# Charge-transfer presensing with three capacitors and one transistor

## Model

I take three constant, leak-free capacitors to ground: the cell $C_s$, the bitline $C_B$ at voltage $V_B$, and the sense node $C_n$ at voltage $V_n$. An n-channel transfer gate joins the bitline (source) to the node (drain). Its gate voltage $V_G$ and threshold $V_T$ are fixed, so it cuts off when the bitline reaches $V_p=V_G-V_T$.

I precharge the bitline to $V_p$ and the node to $V_p+H$, with headroom $H>0$. The cell holds $V_\text{cell}<V_p$. With $u=V_p-V_B$ and $w=V_p-V_n$, I assume a square law for the current from node to bitline:

$$I=\frac{\beta}{2}\left(u_+^2-w_+^2\right),\qquad x_+=\max(x,0).$$

At $t=0$ an ideal switch connects the cell to the bitline. Sharing over $C=C_B+C_s$ lowers the bitline at once by

$$u_0=\frac{Q}{C},\qquad Q=C_s(V_p-V_\text{cell}).$$

This plain charge-sharing signal is my reference for the gain.

## Solution

Charge balance gives $C\dot u=-I$ and $C_n\dot w=I$. The node's drop $D=w+H$ therefore obeys

$$C_nD=C(u_0-u).\tag{1}$$

While $V_n\ge V_p$, the transistor is saturated and $C\dot u=-\beta u^2/2$. I integrate this and insert the result in (1):

$$u=\frac{u_0}{1+t/\tau},\qquad \frac{D}{u_0}=\frac{C}{C_n}\,\frac{t}{t+\tau},\qquad \tau=\frac{2C}{\beta u_0}.\tag{2}$$

As $t\to\infty$, bitline and cell return to $V_p$, leaving

$$\boxed{D_\infty=\frac{C_s(V_p-V_\text{cell})}{C_n},\qquad G=\frac{D_\infty}{u_0}=\frac{C_B+C_s}{C_n}.}\tag{3}$$

The node stays above the bitline, and the transistor saturated, at all finite times provided $Q\le C_nH$.

If $Q>C_nH$, the node falls through $V_p$ while $u$ is still positive. The current then dies out as $w$ approaches $u$. Setting $u=D-H$ in (1) gives

$$D_\infty=\frac{C(H+u_0)}{C+C_n}=Gu_0\,\frac{C_nH+C_nu_0}{Q+C_nu_0}<Gu_0.\tag{4}$$

## Numbers

I use $C_s$ = 10 fF, $C_B$ = 60 fF and $C_n$ = 15 fF. My assumed model parameters are $V_p$ = 0.5 V, $H$ = 0.5 V and $\beta$ = 1 mA/V². Both cell voltages below satisfy $Q\le C_nH$.

| Quantity | $V_\text{cell}$ = 0 V | $V_\text{cell}$ = 0.4 V |
|---|---|---|
| $Q$ (fC) | 5 | 1 |
| $u_0$ (mV) | 71.4 | 14.3 |
| $D_\infty$ (mV) | 333 | 66.7 |
| Final gain | 4.67 | 4.67 |
| $\tau$ (ns) | 1.96 | 9.80 |
| $D/u_0$ at 5 ns | 3.35 | 1.58 |

The first cell needs a headroom of at least 333 mV. With an assumed headroom of 0.2 V instead, (4) gives it a drop of 224 mV and a gain of 3.13.

## Comparison with the general statement

The general statement is that a gate restoring the bitline to $V_p$ draws the whole charge $Q$ from the node, giving the gain $(C_B+C_s)/C_n$. Equation (1) uses charge conservation alone, so any current law that brings $u$ to zero reproduces (3). The final drop is independent of $C_B$ because the bitline ends where it began.

My square law adds the timing. The drop reaches nine tenths of its final value at $9\tau$, which is 17.6 ns for the first cell. Since $\tau\propto1/u_0$, the weaker signal has the same final gain but a smaller gain at any finite $t>0$.

Equation (2) gives the gain $D/u_0$ as a function of time, which I plot for the two cells of the table with the same capacitances, $\beta$ = 1 mA/V² and $H$ = 0.5 V. Both curves rise toward $G$ = 4.67 and pass half of it at $t=\tau$, which is 1.96 ns for the first cell and 9.80 ns for the second. On the logarithmic time axis the weaker signal follows the same curve, shifted to later times by the ratio of the two initial signals $u_0$.

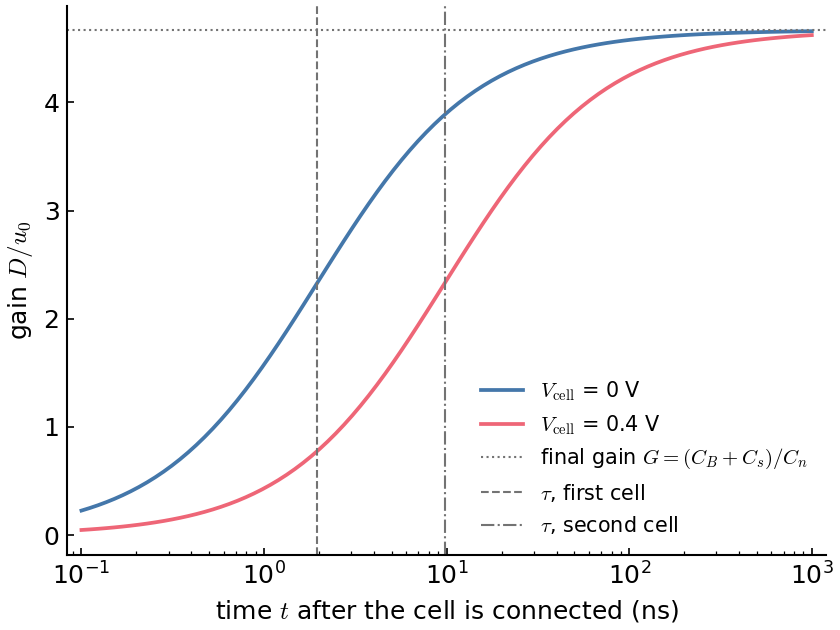

The transfer is also one-sided. For $V_\text{cell}\ge V_p$ neither $u$ nor $w$ is positive, so no current flows and the node keeps its precharge.